# Kittel resonance of an ellipsoid: limits and scaling

## Statement

A uniformly magnetised ellipsoid has saturation magnetisation $M_s$ and demagnetising factors $N_x+N_y+N_z=1$. The static field $H$ and the equilibrium magnetisation lie along principal axis $z$; $H<0$ means a field opposed to the magnetisation. Damping and crystal anisotropy are left out, and $\gamma>0$. The uniform mode obeys

$$\omega^2=(\gamma\mu_0)^2\,[H+(N_x-N_z)M_s]\,[H+(N_y-N_z)M_s],$$

with both brackets positive. Define

$$h=\frac{H}{M_s},\quad w=\frac{\omega}{\gamma\mu_0M_s},\quad \sigma=\frac{1-3N_z}{2},\quad \delta=\frac{|N_x-N_y|}{2}.$$

Then

$$w=\sqrt{(h+\sigma)^2-\delta^2},\qquad h>h_c=\delta-\sigma .$$

| Shape and field | $\sigma$ | $\delta$ | $h_c$ | $w$ |
|---|---|---|---|---|
| Long round wire, along axis | 1/2 | 0 | −1/2 | $h+1/2$ |
| Film, in plane | 1/2 | 1/2 | 0 | $\sqrt{h(h+1)}$ |
| Film, along normal | −1 | 0 | 1 | $h-1$ |

Crossovers, defined as the points where leading forms intersect:

- **Field, wire:** $H=M_s/2$, between $\omega=\gamma\mu_0M_s/2$ and $\omega=\gamma\mu_0H$.
- **Field, in-plane film:** $H=M_s$, between $\omega=\gamma\mu_0\sqrt{HM_s}$ and $\omega=\gamma\mu_0H$.
- **Cross-section, long wire at $H=0$:** width ratio $r=4$.
- **Length, round wire:** aspect ratio $p=9/4$.

## Dimensional analysis

The quantities $\omega$, $\gamma\mu_0$, $H$ and $M_s$ contain two independent dimensions, time and field strength. They therefore form two groups, $w$ and $h$, joined by the pure numbers $N_i$. For semi-axes $a_i$,

$$N_i=\frac{a_xa_ya_z}{2}\int_0^\infty\frac{ds}{(a_i^2+s)\sqrt{(a_x^2+s)(a_y^2+s)(a_z^2+s)}} .$$

Scaling all $a_i$ by $\lambda$ and $s$ by $\lambda^2$ leaves $N_i$ unchanged, so the frequency depends on shape but not on size.

## Proof of the formula

Write $\mathbf M=(m_x,m_y,M_s)$ to first order. The internal field is $(-N_xm_x,\,-N_ym_y,\,H-N_zM_s)$. With $\dot{\mathbf M}=-\gamma\mu_0\mathbf M\times\mathbf H_{\rm int}$,

$$\dot m_x=-\gamma\mu_0A_y m_y,\qquad \dot m_y=\gamma\mu_0A_x m_x,$$

where $A_i=H+(N_i-N_z)M_s$. Eliminating one component gives $\omega^2=(\gamma\mu_0)^2A_xA_y$. To second order the energy density rises by $\mu_0(A_xm_x^2+A_ym_y^2)/(2M_s)$, so a minimum requires $A_x,A_y>0$. Since $A_{x,y}/M_s=h+\sigma\pm\delta$ in some order, the compact form and $h_c$ follow.

## Field and magnetisation

For large $h$, expansion in $1/h$ gives

$$w=h+\sigma-\frac{\delta^2}{2h}+O(h^{-2}).$$

At fixed $H$ this is also the regime of small $M_s$. The wire and the in-plane film share the offset $M_s/2$; the film's next term is $-M_s^2/(8H)$.

Near threshold set $u=h-h_c$. Then $w^2=u(u+2\delta)$, and for $0<u\ll2\delta$

$$w=\sqrt{2\delta u}\left(1+\frac{u}{4\delta}+\dots\right).$$

The forms $\sqrt{2\delta u}$ and $u$ meet at $u=2\delta$. For $\delta=0$, $w=u$ throughout. At fixed $H>0$ and large $M_s$, the wire has $\omega=\gamma\mu_0(M_s/2+H)$ and the in-plane film has $\omega=\gamma\mu_0\sqrt{HM_s}\,[1+H/(2M_s)+\dots]$.

Towards low field the wire levels off at $w=1/2$ while the in-plane film keeps falling as $\sqrt h$; towards high field both approach $w=h$. The plot shows $w$ against $h$ on logarithmic axes for these two shapes, with $\sigma=1/2$ for both and $\delta=0$ for the wire, $\delta=1/2$ for the film. The leading forms are drawn with them and intersect at the crossovers, $h=1/2$ for the wire and $h=1$ for the film.

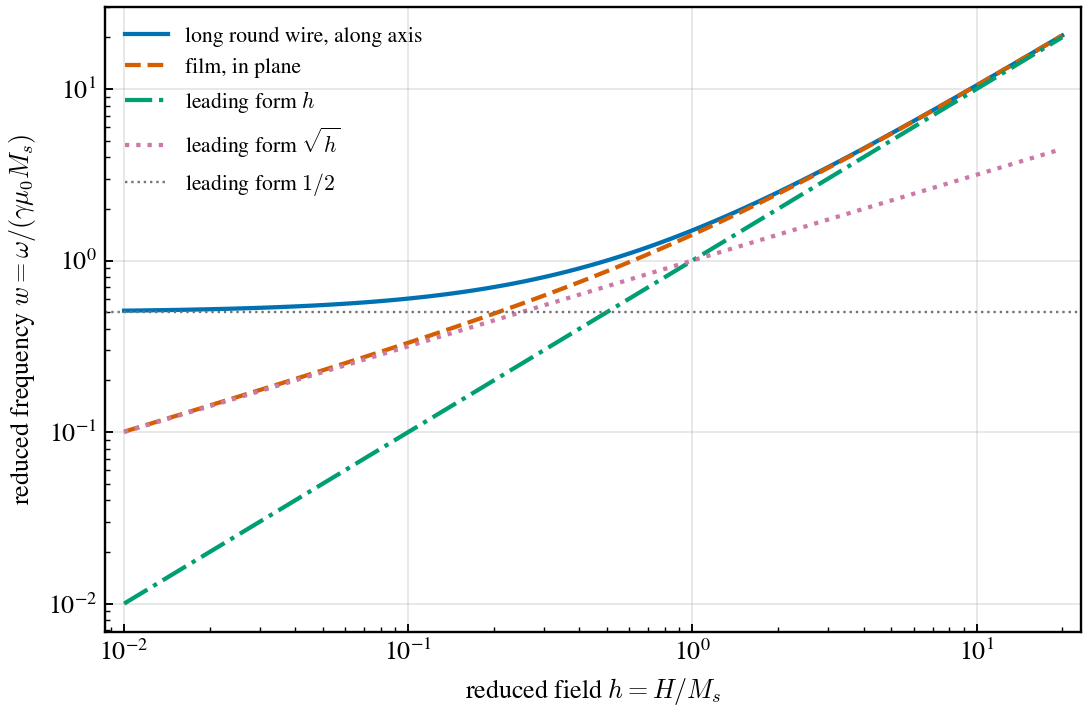

## Cross-section: from wire to film

For $a_z\to\infty$ the integral gives $N_x=a_y/(a_x+a_y)$ and $N_y=a_x/(a_x+a_y)$. With $r=a_x/a_y\ge1$, $\delta=(r-1)/[2(r+1)]$ and

$$w^2=h(h+1)+\frac{r}{(r+1)^2}.$$

For $h>-1/2$ and nearly round wires,

$$w=h+\frac12-\frac{(r-1)^2}{32(h+1/2)}+\dots$$

For $r\to\infty$ at fixed $h>0$,

$$w=\sqrt{h(h+1)}+\frac{1}{2r\sqrt{h(h+1)}}+\dots$$

At $h=0$, $w=\sqrt r/(r+1)$. Its leading forms $1/2$ and $r^{-1/2}$ meet at $r=4$.

## Length: from sphere to wire

For a round spheroid with $p=a_z/a_x>1$, substituting $v^2=p^2+s/a_x^2$ in the integral gives

$$N_z=\frac{1}{p^2-1}\left[\frac{p\ln(p+\sqrt{p^2-1})}{\sqrt{p^2-1}}-1\right],\qquad w=h+\sigma .$$

For large $p$, $N_z\simeq(\ln 2p-1)/p^2$, hence

$$\sigma\simeq\frac12-\frac{3(\ln 2p-1)}{2p^2}.$$

Near the sphere, differentiating the integral gives $dN_z/dp=1/3-3/5=-4/15$ at $p=1$, hence $\sigma\simeq2(p-1)/5$. This line reaches the wire value $1/2$ at $p=9/4$.

## Numbers for a model nickel nanowire

The spin moment is 0.57 $\mu_B$ per atom (compiled value, Ekholm 2018). With an assumed atomic volume of 0.011 nm³, and this moment alone carrying the magnetisation, $M_s=$ 4.81 × 10⁵ A/m and $\mu_0M_s=$ 0.604 T. An assumed $g=$ 2 sets $\gamma=g\mu_B/\hbar$. The frequencies $\omega/2\pi$ of the model are:

| Shape and field | $\mu_0H=$ 0.2 T | $\mu_0H=$ 1 T |
|---|---|---|
| Long round wire, along axis | 14.1 GHz | 36.4 GHz |
| Film, in plane | 11.2 GHz | 35.5 GHz |
| Film, along normal | below threshold | 11.1 GHz |

At zero field the wire resonates at 8.45 GHz. Its crossover lies at $\mu_0H=$ 0.302 T, between the two tabulated fields.

A spheroidal wire with $p=$ 20 has $N_z=$ 0.00675, which lowers the frequency by 171 MHz at either field. A long wire with $r=$ 1.1 instead lies 5.77 MHz below the round one at 0.2 T.